# Reading elastic anisotropy from an arrow

A cubic film grows coherently on a thick, rigid cubic substrate with a smaller lattice parameter. Linear elasticity, with round constants close to those of SiGe on silicon, gives its uniform deformation. Coherence fixes what happens to vectors in the interface, and one vector $\mathbf q$ remains free:

$$F=(1+e)I+\mathbf q\,\mathbf n^{T}.$$

Here $F$ maps the relaxed film to the strained one, $e$ is the in-plane misfit strain and $\mathbf n$ is the unit normal. Panel (a) draws the two terms one after the other. Panel (b) shows $\mathbf q$ for five surfaces, with true directions.

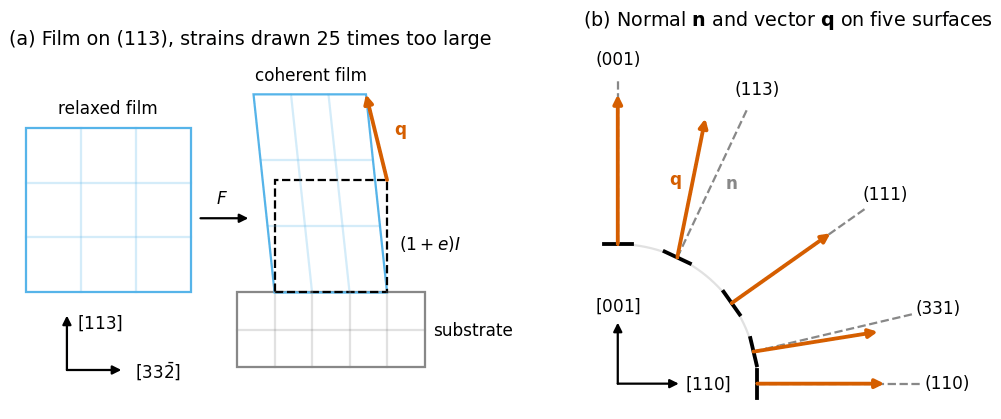

## Exercise

The top surface is free, so no force may act on it. This requires

$$D_iq_i=\lambda n_i,\qquad D_i=C_{44}+\Delta n_i^2,\qquad \Delta=C_{11}-C_{12}-2C_{44},$$

in cube axes, with the same $\lambda$ for all three components. The constant $\Delta$ is zero in an isotropic solid.

1. From panel (a), find the real normal strain of the (113) film and the real angle by which its $[113]$ direction leans from the interface normal.
2. From the (113) arrow in panel (b), find $\Delta/C_{44}$. Why is the misfit not needed?
3. Use this ratio to predict the direction of $\mathbf q$ on (331), and test the prediction on the drawing.
4. Another film has $\Delta>0$. On which side of $\mathbf n$ does its $\mathbf q$ lie on (113)?

## Solution

**1.** Take the side of the relaxed square as the unit of length. The dashed square is that square after uniform shrinking, $(1+e)I$. The term $\mathbf q\mathbf n^T$ then moves each point by $\mathbf q$ times its original height. The bottom edge stays on the substrate, and the top edge moves by the whole arrow.

The coherent film is about 1.20 units high, so the drawn normal strain is 0.20 and the real one is $0.20/25=0.8\,\%$. The arrow carries the top edge about 0.13 to the left, which is really $0.13/25=0.0052$. With both lengths at their real scale, the lean is

$$\arctan\frac{0.0052}{1.008}\approx0.3^\circ .$$

The film's (113) planes stay parallel to the interface while its $[113]$ direction tilts.

**2.** Divide the condition for $x$ by the one for $z$. The factor $\lambda$, which contains the misfit, cancels:

$$\frac{q_x}{q_z}=\frac{n_x}{n_z}\,\frac{D_z}{D_x}.$$

The misfit affects the length of the arrow, but not the line along which it points. In panel (b) the horizontal components are $\sqrt2\,q_x$ and $\sqrt2\,n_x$, so the ratio of horizontal to vertical run obeys the same rule.

For $\mathbf n$ this ratio is $\sqrt2/3=0.471$. The orange arrow moves about 0.20 to the right per unit of rise. Hence $D_z/D_x\approx0.20/0.471=0.425$. On (113), $n_x^2=1/11$ and $n_z^2=9/11$, so with $r=D_z/D_x$

$$\frac{\Delta}{C_{44}}=\frac{11(r-1)}{9-r}=\frac{11(-0.575)}{8.575}\approx-0.74 .$$

An error of 0.01 in the slope changes this by about 0.03. The constants used for the drawing, $\Delta=-55$ GPa and $C_{44}=75$ GPa, give $-0.73$.

**3.** On (331), $n_x^2=9/19$ and $n_z^2=1/19$. Therefore

$$\frac{D_x}{D_z}=\frac{1-0.74\cdot9/19}{1-0.74/19}\approx0.68 .$$

The normal rises by $1/(3\sqrt2)=0.236$ per unit of horizontal run, so $\mathbf q$ should rise by $0.236\cdot0.68=0.16$, or about $9^\circ$ above $[110]$. The drawn arrow agrees within reading accuracy.

It now lies on the $[110]$ side of its normal, whereas on (113) it lies on the $[001]$ side. With $\Delta<0$, the larger component of $\mathbf n$ has the smaller $D_i$, so $\mathbf q$ exaggerates that component. On (111) all $D_i$ are equal and the two directions coincide.

**4.** For $\Delta>0$, $D_z>D_x$ on (113). The ratio $q_x/q_z$ then exceeds $n_x/n_z$, and $\mathbf q$ lies on the $[110]$ side of the normal. The side chosen by a single arrow thus reveals the sign of $\Delta$, and its angle gives the size relative to $C_{44}$.